Dear colleague,

Second-layer nucleation decides whether your Al(111) film closes one layer before it starts the next. A short flux pulse at the start of each layer prepares a density $N$ of islands, and a weaker flux then fills the layer. I derive here how large $N$ has to be when the island edges carry a strong barrier and two atoms already form a stable nucleus.

\textbf{Units and premises.} The unit of area is the area per atom of a full (111) layer, and the unit of length is its square root. Then $N$ is the number of islands per site, the flux $F$ is in monolayers per second, and the diffusion coefficient $D$ is in site areas per second. The threefold symmetry of the surface makes the diffusion tensor isotropic, so one number $D$ suffices. The premises are these.

\begin{enumerate}
\item The $N$ islands are present from the start of the layer, and their number stays fixed until coalescence. Each is a disc of radius $R$, large enough for a continuum description.
\item Deposited atoms neither desorb nor climb steps. Atoms that land between islands join island edges. Atoms that land on an island and descend also join its edge.
\item Two adatoms that meet on an island form an immobile, stable nucleus (critical nucleus of one atom).
\item An adatom density $n$ at the rim of an island top drives an outward current $(D/l)\,n$ per unit length. This defines the barrier length $l$. A strong barrier means the limit of large $l$ at fixed $R$.
\item Adatoms equilibrate on the island top faster than $R$ changes, and an island top carries far less than one adatom on average.
\end{enumerate}

\textbf{Step 1: how long an adatom stays.} Without nucleation, the steady density on the island top obeys
\begin{equation}
\frac{D}{r}\frac{d}{dr}\left(r\frac{dn}{dr}\right)=-F,\qquad
-D\,\frac{dn}{dr}\bigg|_{R}=\frac{D}{l}\,n(R).
\end{equation}
One integration, with $n$ regular at the centre, gives $dn/dr=-Fr/(2D)$. The rim condition then fixes $n(R)=FRl/(2D)$, so that
\begin{equation}
n(r)=\frac{F(R^2-r^2)}{4D}+\frac{FRl}{2D}.
\end{equation}
In a steady state the mean residence time is the number of adatoms present divided by their arrival rate $\pi R^2F$:
\begin{equation}
\frac{1}{\pi R^2F}\int_0^R 2\pi r\,n(r)\,dr=\frac{R^2}{8D}+\frac{Rl}{2D}.
\label{eq:full}
\end{equation}
The first term is smaller than the second by the factor $R/(4l)$, which vanishes in the strong-barrier limit. There
\begin{equation}
\tau=\frac{Rl}{2D}.
\label{eq:tau}
\end{equation}
In the same limit the density is uniform. A single adatom is therefore found with density $1/(\pi R^2)$ along a rim of length $2\pi R$, and it leaves at the constant rate $(D/l)\,2\pi R/(\pi R^2)=2D/(Rl)=1/\tau$. Its residence time is thus exponentially distributed.

\textbf{Step 2: two adatoms on one island meet.} On a finite, connected terrace with a closed rim, two independently hopping atoms meet after a finite mean time. This time does not grow with $l$, whereas $\tau$ is proportional to $l$. In the strong-barrier limit the probability that they meet before either leaves therefore tends to 1.

A simple geometry gives a scale for the comparison. Hold one atom at the centre, start the other at a reflecting rim, and let them meet at distance 1. The mean time $T(r)$ to the meeting from radius $r$ satisfies
\begin{equation}
\frac{D}{r}\frac{d}{dr}\left(r\frac{dT}{dr}\right)=-1,\qquad T(1)=0,\qquad \frac{dT}{dr}\bigg|_R=0,
\end{equation}
with the solution
\begin{equation}
T(r)=\frac{R^2}{2D}\ln r-\frac{r^2-1}{4D}.
\end{equation}
Division of $T(R)$ by $\tau$ gives
\begin{equation}
\frac{T(R)}{\tau}=\frac{2R^2\ln R-R^2+1}{2Rl}.
\label{eq:meet}
\end{equation}
For this geometry the strong-barrier condition is that the ratio in \eqref{eq:meet} be small.

\textbf{Step 3: the nucleation rate on one island.} Let $\lambda=\pi R^2F$ be the arrival rate on the island top. Before the first nucleus forms, the top holds either no adatom or one. Call the mean waiting times for nucleation from these two states $t_0$ and $t_1$. From the empty state the next event is an arrival. From the state with one adatom it is either a second arrival, which completes a nucleus by Step 2, or an escape. Hence
\begin{equation}
t_0=\frac1\lambda+t_1,\qquad
t_1=\frac{1}{\lambda+1/\tau}+\frac{1/\tau}{\lambda+1/\tau}\,t_0 .
\end{equation}
Elimination of $t_1$ gives
\begin{equation}
t_0=\frac{1+2\lambda\tau}{\lambda^2\tau}.
\label{eq:wait}
\end{equation}
The product $\lambda\tau$ is the mean number of adatoms on the top, which premise 5 takes as small. To leading order the nucleation rate $\omega=1/t_0$ is then
\begin{equation}
\omega=\lambda^2\tau=\frac{\pi^2F^2R^5l}{2D}.
\label{eq:omega}
\end{equation}
One factor $\lambda$ is the arrival rate. The other factor, $\lambda\tau$, is the chance that the arriving atom finds a partner.

\textbf{Step 4: growth of the island.} Let $\theta=\int F\,dt$ be the coverage deposited since the start of the layer. By premises 1 and 2 the $N$ islands share this material equally, apart from the few atoms in transit, so
\begin{equation}
\pi R^2N=\theta .
\label{eq:growth}
\end{equation}
I define coalescence by $\theta=1$. Each island has then filled its share $1/N$ of the surface, and its equivalent radius is $R_c=(\pi N)^{-1/2}$.

\textbf{Step 5: nuclei per island.} Let $M$ be the integral of the bare-terrace rate $\omega$ up to coalescence. At constant flux, \eqref{eq:growth} gives $dt=2\pi RN\,dR/F$, and therefore
\begin{equation}
M=\int_0^{R_c}\frac{\pi^2F^2R^5l}{2D}\,\frac{2\pi RN}{F}\,dR
=\frac{\pi^3FNl}{D}\,\frac{R_c^7}{7}
=\frac{Fl}{7\sqrt{\pi}\,D\,N^{5/2}}.
\label{eq:M}
\end{equation}
The last equality uses $R_c^7=(\pi N)^{-7/2}$.

The meaning of $M$ follows from the probability $S$ that an island still has no second-layer nucleus. It obeys $dS/dt=-\omega S$ with $S=1$ at the start, so at coalescence
\begin{equation}
S=e^{-M}.
\label{eq:S}
\end{equation}
A nucleus that has formed absorbs adatoms from the terrace around it. It also withholds atoms from the island edge, so that $R$ is smaller at a given coverage. Both effects lower the rate of further nucleation, and the mean number of second-layer nuclei per island does not exceed $M$. The condition $M<1$ therefore ensures fewer than one nucleus per island on average. Solved for the density, it reads
\begin{equation}
\boxed{\,N>\left[\frac{Fl}{7\sqrt{\pi}\,D}\right]^{2/5}\,}
\label{eq:result}
\end{equation}

The occupation assumed in premise 5 can be checked from the result itself. At constant flux $\lambda\tau$ grows as $R^3$, so it is largest at coalescence, where
\begin{equation}
\lambda\tau\Big|_{R_c}=\frac{Fl}{2\sqrt{\pi}\,D\,N^{3/2}}=\frac72\,MN .
\end{equation}
At the threshold $M=1$ this equals $7N/2$, which is small whenever the islands are many sites apart.

\textbf{Step 6: modulated flux.} In your cycle the flux is $F_p$ until the coverage reaches $\theta_p$, and $F$ from there to $\theta=1$. With coverage as the variable, $\lambda=F(\theta)\,\theta/N$ and $dt=d\theta/F(\theta)$, and \eqref{eq:tau} becomes $\tau=(l/2D)\,(\theta/\pi N)^{1/2}$. The integral of $\lambda^2\tau$ over time is then
\begin{equation}
M=\frac{l}{2\sqrt{\pi}\,D\,N^{5/2}}\int_0^1F(\theta)\,\theta^{5/2}\,d\theta .
\label{eq:mod}
\end{equation}
The pulse contributes $\tfrac27F_p\theta_p^{7/2}$ to the integral, and the rest of the layer contributes $\tfrac27F(1-\theta_p^{7/2})$. Hence
\begin{equation}
M=\frac{Fl\,B}{7\sqrt{\pi}\,D\,N^{5/2}},\qquad
B=1+\left(\frac{F_p}{F}-1\right)\theta_p^{7/2},
\label{eq:B}
\end{equation}
and the required density becomes
\begin{equation}
N>\left[\frac{Fl\,B}{7\sqrt{\pi}\,D}\right]^{2/5}.
\label{eq:pulse}
\end{equation}
For $F_p=F$ or $\theta_p=0$ this reduces to \eqref{eq:result}.

The weight $\theta^{5/2}$ in \eqref{eq:mod} explains why the pulse belongs at the start of the layer. The islands are small then, few atoms land on them, and those that do leave soon. At constant flux, half of $M$ accumulates after the coverage $2^{-2/7}=0.82$.

To repeat the cycle in step with the layers, each period must deposit one monolayer. Its length is
\begin{equation}
t_{\mathrm{cycle}}=\frac{\theta_p}{F_p}+\frac{1-\theta_p}{F}.
\label{eq:cycle}
\end{equation}

\textbf{Numerical illustration.} Take a model of the Al(111) surface with an assumed diffusion coefficient of 10000 site areas per millisecond and an assumed barrier length of 1000 length units. The numbers below belong to this model. The pulse runs at 0.5 monolayers per second up to a coverage of 0.1, and the layer is then filled at 0.001 monolayers per second. By \eqref{eq:cycle} the cycle lasts 900.2 s.

With the weaker flux alone, \eqref{eq:result} asks for more than 0.000579 islands per site. The pulse raises $M$ by the factor $B=1.16$, and \eqref{eq:pulse} asks for more than 0.000614 islands per site.

Suppose that the pulse prepares 0.001 islands per site. This density meets the condition, and \eqref{eq:B} gives $M=0.30$. By \eqref{eq:S} a fraction 0.26 of the islands carries a second-layer nucleus at coalescence. Suppose instead that growth at the weaker flux alone yields 0.0002 islands per site. Then \eqref{eq:M} gives $M=14.2$, and the condition fails.

The required density from \eqref{eq:pulse} is plotted against the coverage $\theta_p$ at which the pulse ends, with $F_p=0.5$ and $F=0.001$ monolayers per second, $D=10000$ site areas per millisecond and $l=1000$ length units held fixed. It hardly rises while the pulse is short, then climbs ever more steeply. It overtakes the prepared density of 0.001 islands per site at $\theta_p=0.23$, beyond the end of the pulse chosen here.

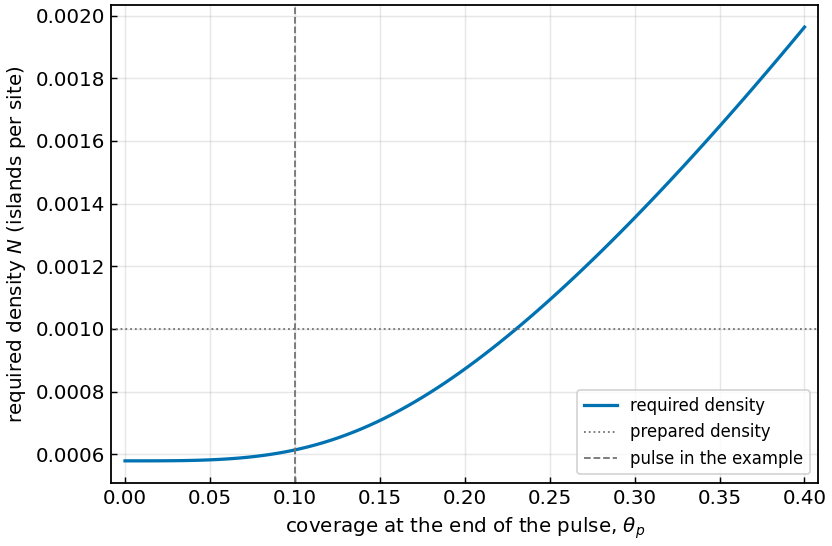

The premises can be checked for the pulsed case, where the islands reach $R_c=17.8$ length units:

\begin{itemize}
\item The term dropped from \eqref{eq:full} is largest at coalescence, where $R_c/(4l)=0.0045$.
\item The meeting-time ratio \eqref{eq:meet} at coalescence is 0.043.
\item The mean number of adatoms on an island top is 0.0141 at the end of the pulse and 0.0009 at coalescence.
\item At the end of the pulse, the residence time divided by the pulse length is 0.0014.
\end{itemize}

Each of these ratios is below one twentieth. In this model the prepared density of 0.001 islands per site exceeds the required 0.000614, so fewer than one second-layer nucleus per island forms before the layer closes.